Reduced linear dichroism and orientation factors of a uniaxial sample

A film with one preferred axis can absorb light polarised along that axis and light polarised across it differently. This page derives how the two absorbances depend on the orientation of the absorbers. For a transition moment along a molecular axis i, with orientation factor K_i, the results are

  A∥/A⊥ = 2·K_i/(1 − K_i),  K_x + K_y + K_z = 1.

For a rod-like molecule with order parameter S, whose transition moment makes the angle α with the rod, the reduced linear dichroism is

  LDʳ = (A∥ − A⊥)/A_iso = (3/2) S (3cos²α − 1),  A_iso = (A∥ + 2·A⊥)/3,

and its value lies between −3/2 and +3.

1. Geometry and premises

The laboratory axes X, Y, Z are orthogonal. Z is the stretching direction of the film, Y is the normal of the film, and the light travels along Y. A∥ is the absorbance for an electric field along Z, and A⊥ is the absorbance for a field along X. Absorbances are decadic: A = log₁₀(I₀/I), with I₀ the intensity that enters the film and I the intensity that reaches its far side. Angle brackets ⟨…⟩ denote the average over all absorbers.

The derivation uses these premises.

(a) Each absorber has one transition at the chosen wavelength, with a real electric transition dipole μu. Here u is a unit vector and μ is the same for all absorbers.

(b) The light is weak. It leaves the populations and the orientations unchanged, and the absorption rate follows from first-order perturbation theory in the electric dipole interaction.

(c) The absorbers act independently. The factor that connects the external intensity with the squared field at an absorber is the same for both polarisations.

(d) The film is homogeneous. Light polarised along Z or along X keeps its polarisation, and losses by reflection and scattering have been removed from the readings.

(e) The film is uniaxial: the distribution of orientations is unchanged by any rotation about Z.

Section 5 adds a premise (f) for rod-like molecules.

2. From one absorber to the absorbance of the film

Let e be the unit vector of the electric field. The interaction energy is −E·μ, so the transition amplitude is proportional to e·u. The rate is proportional to the squared amplitude. The absorption cross-section is therefore

  σ(e) = C (e·u)²,

where C depends on the wavelength and, by premises (a) and (c), is the same for all absorbers and both polarisations.

The constant C can be expressed through the mean cross-section σ₀ of randomly oriented absorbers. For random orientation the three directions X, Y and Z are equivalent, so the averages of (X·u)², (Y·u)² and (Z·u)² are equal. Their sum is 1, because u is a unit vector. Each average is thus 1/3, which gives σ₀ = C/3 and

  σ(e) = 3σ₀ (e·u)².

Let N be the number of absorbers per volume and d the thickness of the film. A slice of thickness dy removes the intensity

  −dI = N ⟨σ(e)⟩ I dy.

The average ⟨σ(e)⟩ is the same in every slice, because the film is homogeneous and the polarisation is preserved. Integration from y = 0 to y = d gives ln(I₀/I) = N d ⟨σ(e)⟩. Division by ln 10 turns this into the decadic absorbance:

  A(e) = 3·a ⟨(e·u)²⟩,  a = N d σ₀/ln 10.

The quantity a is the absorbance of a film with the same N, d and σ₀ but random orientation.

3. The uniaxial average

Let θ be the angle between u and Z, and φ the azimuth of u about Z, counted from X. Then

  Z·u = cos θ,  X·u = sin θ cos φ.

The orientation factor of the transition moment is defined as

  K = ⟨cos²θ⟩.

For the field along Z the required average is K itself. For the field along X it is ⟨sin²θ cos²φ⟩. By premise (e), φ is uniformly distributed between 0 and 2π for each value of θ. The mean of cos²φ over a full turn is 1/2, so

  ⟨(X·u)²⟩ = (1/2)⟨sin²θ⟩ = (1 − K)/2.

The two absorbances are

  A∥ = 3·aK,
  A⊥ = (3/2) a (1 − K).

Three combinations follow.

Dichroic ratio. The common factor a cancels in the quotient. For K < 1,

  R = A∥/A⊥ = 2·K/(1 − K).

To invert this, multiply by 1 − K, which gives R − RK = 2·K, and hence

  K = R/(R + 2).

Isotropic absorbance. Adding A∥ and twice A⊥ gives 3·aK + 3·a(1 − K) = 3·a. Therefore

  A_iso = (A∥ + 2·A⊥)/3 = a.

The weight 2 stands for the two equivalent directions X and Y. With this weight, K drops out, and the two polarised readings yield the absorbance that the same absorbers would have at random orientation.

Reduced linear dichroism. The difference of the absorbances is

  A∥ − A⊥ = 3·a[K − (1 − K)/2] = (3/2) a (3·K − 1).

Division by A_iso = a gives

  LDʳ = (3/2)(3·K − 1).

Inserting K = R/(R + 2) expresses the same quantity through the dichroic ratio:

  LDʳ = 3(R − 1)/(R + 2).

At K = 1/3 the two absorbances are equal, R is 1 and LDʳ is zero. Random orientation has K = 1/3, but so does any other uniaxial distribution with ⟨cos²θ⟩ = 1/3. A vanishing LDʳ thus fixes one average and does not prove random orientation.

4. Orientation factors of the molecular axes

Attach orthogonal unit vectors x, y, z to the molecule. Let θ_i be the angle between axis i and the laboratory axis Z. The orientation factors of the molecular axes are K_i = ⟨cos²θ_i⟩.

The numbers cos θ_x, cos θ_y and cos θ_z are the components of the unit vector Z in the molecular frame. Their squares add up to 1 for each molecule. Averaging this identity gives

  K_x + K_y + K_z = 1.

A transition polarised along axis i has u = i, so K = K_i, and Section 3 gives A∥/A⊥ = 2·K_i/(1 − K_i). Two orientation factors determine the third. If three transitions are polarised along x, y and z, their reduced dichroisms obey

  LDʳ_x + LDʳ_y + LDʳ_z = (3/2)[3(K_x + K_y + K_z) − 3] = 0.

A transition moment between the axes needs the mixed averages too. Define

  K_ij = ⟨cos θ_i cos θ_j⟩,

so that K_ii = K_i. For u = u_x x + u_y y + u_z z, the projection on Z is Σ_i u_i cos θ_i. Squaring and averaging gives

  K = Σ_i Σ_j u_i u_j K_ij.

This holds for a molecule of any shape. The next section evaluates it for a rod.

5. Transition moment at an angle to a rod

Let z be the long axis of the rod. The additional premise is

(f) The distribution of orientations is unchanged when every molecule is turned by the same arbitrary angle about its own long axis.

Premise (f) concerns rotation about the molecular axis z, whereas premise (e) concerns rotation about the laboratory axis Z. Neither replaces the other.

A quarter turn about z replaces x by y and y by −x. Since the averages must stay the same,

  K_xx = K_yy,  K_xy = −K_xy = 0.

A half turn about z replaces x by −x and y by −y, while z stays. It follows that

  K_xz = −K_xz = 0,  K_yz = −K_yz = 0.

The sum rule then leaves one free number:

  K_x = K_y = (1 − K_z)/2.

This number is expressed through the order parameter of the rods,

  S = (3·K_z − 1)/2.

Solving for the orientation factors gives

  K_z = (1 + 2·S)/3,  K_x = K_y = (1 − S)/3.

Because K_z lies between 0 and 1, S lies between −1/2 and 1. The value S = 1 means that all rods are parallel to Z, and S = −1/2 means that all rods are perpendicular to Z.

Let α be the angle between u and the rod. Then u_z² = cos²α and u_x² + u_y² = sin²α. The double sum of Section 4 reduces to

  K = K_z cos²α + K_x sin²α
   = [(1 + 2·S)cos²α + (1 − S)sin²α]/3
   = [1 + S(2cos²α − sin²α)]/3
   = [1 + S(3cos²α − 1)]/3.

The third line uses cos²α + sin²α = 1, and the fourth uses sin²α = 1 − cos²α. Hence 3·K − 1 = S(3cos²α − 1), and Section 3 gives

  LDʳ = (3/2) S (3cos²α − 1).

The result is a product of two unknowns. One value of LDʳ determines S if α is known, provided that 3cos²α differs from 1. It determines cos²α if S is known and differs from zero. At cos²α = 1/3 the dichroism vanishes for every S.

How does the reduced dichroism change with the angle α between the transition moment and the rod? The plot shows LDʳ against α for the fixed order parameters S = 1, 1/2 and −1/2. All three curves cross zero at α = 54.7°, falling from positive to negative values for S > 0 and rising from negative to positive values for S < 0.

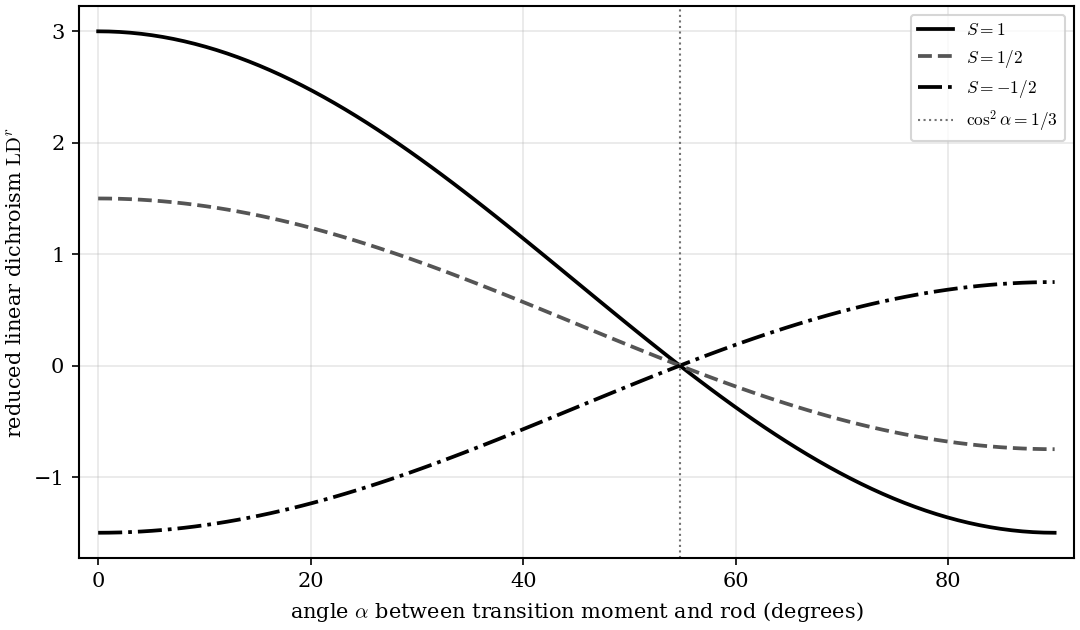

6. Bounds

The square of a cosine lies between 0 and 1, and so does its average K. The expression (3/2)(3·K − 1) increases with K. Its end values at K = 0 and K = 1 give

  −3/2 ≤ LDʳ ≤ +3.

Both limits can be reached. The upper one requires K = 1, with every transition moment along Z. For rods this is the case S = 1, α = 0. The lower one requires K = 0, with every transition moment perpendicular to Z. Parallel rods with α = π/2 satisfy this condition, and so do rods lying perpendicular to Z with α = 0.

The limits are unequal because A⊥ enters A_iso twice. At K = 1 the whole of 3·A_iso appears in A∥, while at K = 0 it is shared equally between X and Y.

A measured K above 1/2 also limits α. For S < 0 the smallest values of both factors, S = −1/2 and 3cos²α − 1 = −1, give the largest product, which is 1/2. The orientation factor then cannot exceed (1 + 1/2)/3 = 1/2. A larger K therefore requires S > 0 and 3cos²α − 1 > 0. Since S ≤ 1, the relation 3·K − 1 = S(3cos²α − 1) gives

  cos²α ≥ K for K > 1/2.

The largest possible angle between transition moment and rod is thus arccos √K.

7. Check with an explicit distribution

Let β be the tilt of a rod from Z. Take the normalised probability density

  p(β) = (3/2) cos²β sin β,  0 ≤ β ≤ π.

With c = cos β, the orientation factor of the rods is

  K_z = (3/2) ∫ c⁴ dc from −1 to 1 = 3/5,

so S = 2/5.

For a transition along the rod, K = 3/5, and Section 3 gives LDʳ = (3/2)(9/5 − 1) = 6/5. The rod formula gives (3/2)(2/5)(2) = 6/5.

For a transition perpendicular to the rod, let χ be the angle of rotation about the rod. The projection of u on Z is −sin β cos χ. Averaging its square over χ gives (1/2)sin²β, so K = (1/2)(1 − 3/5) = 1/5. Section 3 then gives LDʳ = (3/2)(3/5 − 1) = −3/5. The rod formula gives (3/2)(2/5)(−1) = −3/5. Both cases agree in size and sign.

8. Several transitions at one wavelength

Premise (a) can be relaxed. Suppose that several transitions j absorb at the same wavelength and that their absorbances add. Let a_j be the isotropic absorbance of transition j and LDʳ_j its reduced dichroism. Then

  A_iso = Σ_j a_j,  A∥ − A⊥ = Σ_j a_j LDʳ_j,

and the quotient is

  LDʳ = Σ_j w_j LDʳ_j,  w_j = a_j/Σ_k a_k.

The weights are not negative and add up to 1. The observed LDʳ is a weighted mean of the separate values and stays within −3/2 and +3. Assigning it to a single angle α requires that one transition carries the absorption, or that all contributing transitions have the same value of cos²α.

9. Effect of a common baseline offset

Suppose that both readings contain the same unwanted offset b. The corrected absorbances are A∥ − b and A⊥ − b. Their difference equals the uncorrected difference, while the isotropic absorbance becomes

  [(A∥ − b) + 2(A⊥ − b)]/3 = A_iso − b.

The corrected quantities are therefore

  R_corr = (A∥ − b)/(A⊥ − b),
  LDʳ_corr = (A∥ − A⊥)/(A_iso − b).

In R the offset is subtracted from the perpendicular reading in the denominator. In LDʳ it is subtracted from the isotropic absorbance, which is the larger of the two when A∥ > A⊥.

The upper bound also tests the correction. For A_iso > b, the condition LDʳ_corr ≤ 3 reads A∥ − A⊥ ≤ A∥ + 2·A⊥ − 3·b, which is equivalent to A⊥ ≥ b. A corrected value above +3 thus means that the subtraction has made the perpendicular absorbance negative.

10. Illustration: polyiodide chains in a stretched polariser

Consider a model polariser: a stretched poly(vinyl alcohol) film containing polyiodide chains. The chains are treated as rigid rods that meet premises (a) to (f). The film matrix does not absorb in this model. The readings set for the example are

  A∥ = 2.70,  A⊥ = 0.09.

Dichroic ratio and orientation factor. The quotient of the readings is R = 30. From K = R/(R + 2), the orientation factor of the transition moment is K = 0.938.

Reduced dichroism. The isotropic absorbance is A_iso = (A∥ + 2·A⊥)/3 = 0.960. The reduced linear dichroism is LDʳ = (A∥ − A⊥)/A_iso = 2.72, which lies below the upper bound of +3.

Order parameter. If the transition moment is assumed to lie along the chain, α = 0 and LDʳ = 3·S, so S = 0.906. If instead an angle α = 8° is assumed, the rod formula gives

  S = 2·LDʳ/[3(3cos²α − 1)] = 0.933.

The same readings thus require better aligned chains when the transition moment is tilted. Since K exceeds 1/2, Section 6 applies: α cannot be larger than arccos √K = 14.5°, the angle at which S reaches 1.

Unpolarised light. The transmittances are 10^(−A∥) = 0.00200 and 10^(−A⊥) = 0.813. The model film passes mainly light polarised across the stretching direction. Unpolarised light carries equal intensities in the two polarisations, so its transmittance is the mean of these two values. The corresponding absorbance is 0.390, which is lower than A_iso. An unpolarised reading therefore cannot replace A_iso in the denominator of LDʳ.

Baseline. Let an assumed offset b = 0.03 be contained in both readings. After correction, R rises from 30 to 44.5, a change of 48.3 %. The reduced dichroism rises from 2.72 to 2.81, a change of 3.23 %. For this strongly dichroic model film, LDʳ is the less sensitive of the two quantities to the common offset.